An electron near the drain of a silicon transistor starts from rest and is pulled towards the point where the field is strongest. In this simple one-dimensional model it moves straight along the field, and its first collision takes all its energy and ends the attempt. Four such electrons start equally far from the peak. One feels a uniform field; for the others the field falls off exponentially behind the peak, with decay length $\ell$. The curves show their energy as long as nothing is hit.

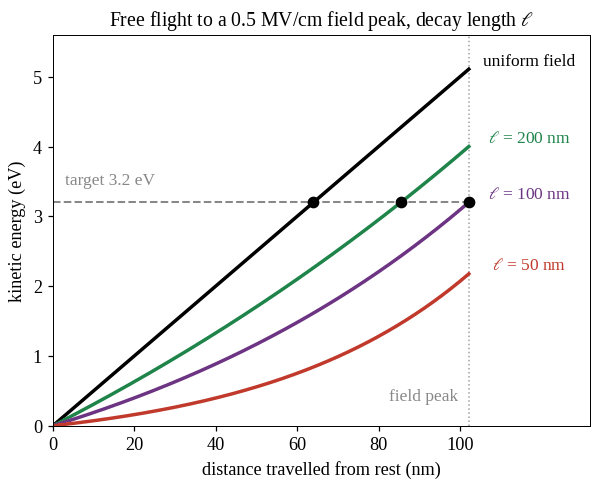

**Your task.** Cover the labels to the right of the dotted line and use only the shapes.

1. Rank the four electrons by their chance of reaching 3.2 eV, roughly the height of the barrier into the gate oxide, before a first collision. The mean free path is 7.8 nm in every case.
2. One field could not deliver 3.2 eV in a free flight from rest to the peak, however far back the electron started. Which one, and what is its decay length?

**Line of reasoning**

*Follow the slope.* Over a short step $ds$ the electron gains $dE = F\,ds$, so the slope of each curve is the force $F$ at that place. Lay a ruler along the black line and slide it, without turning it, to the right-hand end of each curve. It fits as a tangent every time: all four electrons arrive under the same force, 0.05 eV/nm. They differ in what came before. The more a curve bends, the weaker was the pull at the start, and the more of the flight was spent gaining little.

*Turn distance into chance.* The probability of flying a distance $s$ without a collision is $e^{-s/\lambda}$, with $\lambda = 7.8$ nm. What counts is therefore where each curve meets the dashed line. From left to right, the dots give the ranking: black, green, purple. Red has no dot, so its chance over this flight is zero.

The dots lie at the same energy but are far from equal in probability. Read the horizontal distance between the first and the last and divide it by 7.8 nm. You should find nearly five mean free paths, which makes the purple electron's success rarer than the black one's by a factor of roughly 130. The peak field is the same for both; the weaker approach to it makes the difference.

*Extend the red curve backwards.* Could a longer run-up rescue the red electron? The part of the curve that is drawn already holds the answer. Read its height at 20, 60 and 100 nm: about 0.15, 0.75 and 2.05 eV. The first 40 nm step brings 0.6 eV, the second 1.3 eV, a ratio of about 2.2.

In an exponential field, equal steps have gains in a constant ratio. Going backwards, each further 40 nm therefore supplies 2.2 times less than the step after it. All the steps before the 20 nm mark, continued without end, add up to

$$\frac{0.6}{2.2-1} \approx 0.5\ \text{eV}.$$

Of this, 0.15 eV is already in the drawn curve between 0 and 20 nm. An endless run-up would thus add only about 0.35 eV. Add that to the height at which red meets the dotted line: the total comes to about 2.5 eV, still well below the dashed line.

*Name the field.* The same ratio gives the decay length. Over 40 nm the force grows by $e^{40\,\text{nm}/\ell}$, and so do the gains, hence

$$\ell \approx \frac{40\ \text{nm}}{\ln 2.2} \approx 50\ \text{nm}.$$

This also checks the sum. The energy available from the whole exponential tail is the peak force times the decay length, $0.05\ \text{eV/nm} \times 50\ \text{nm} = 2.5$ eV.

**Answer.** The ranking is black, green, purple, red. The field that fails from every starting point is the red one, with $\ell \approx 50$ nm. For this peak force, a decaying field can supply 3.2 eV only if $\ell$ exceeds $3.2/0.05 = 64$ nm. Now look at where the black line reaches the target: it is the same length. A uniform field needs that distance as a runway, while an exponential one needs a decay length greater than it.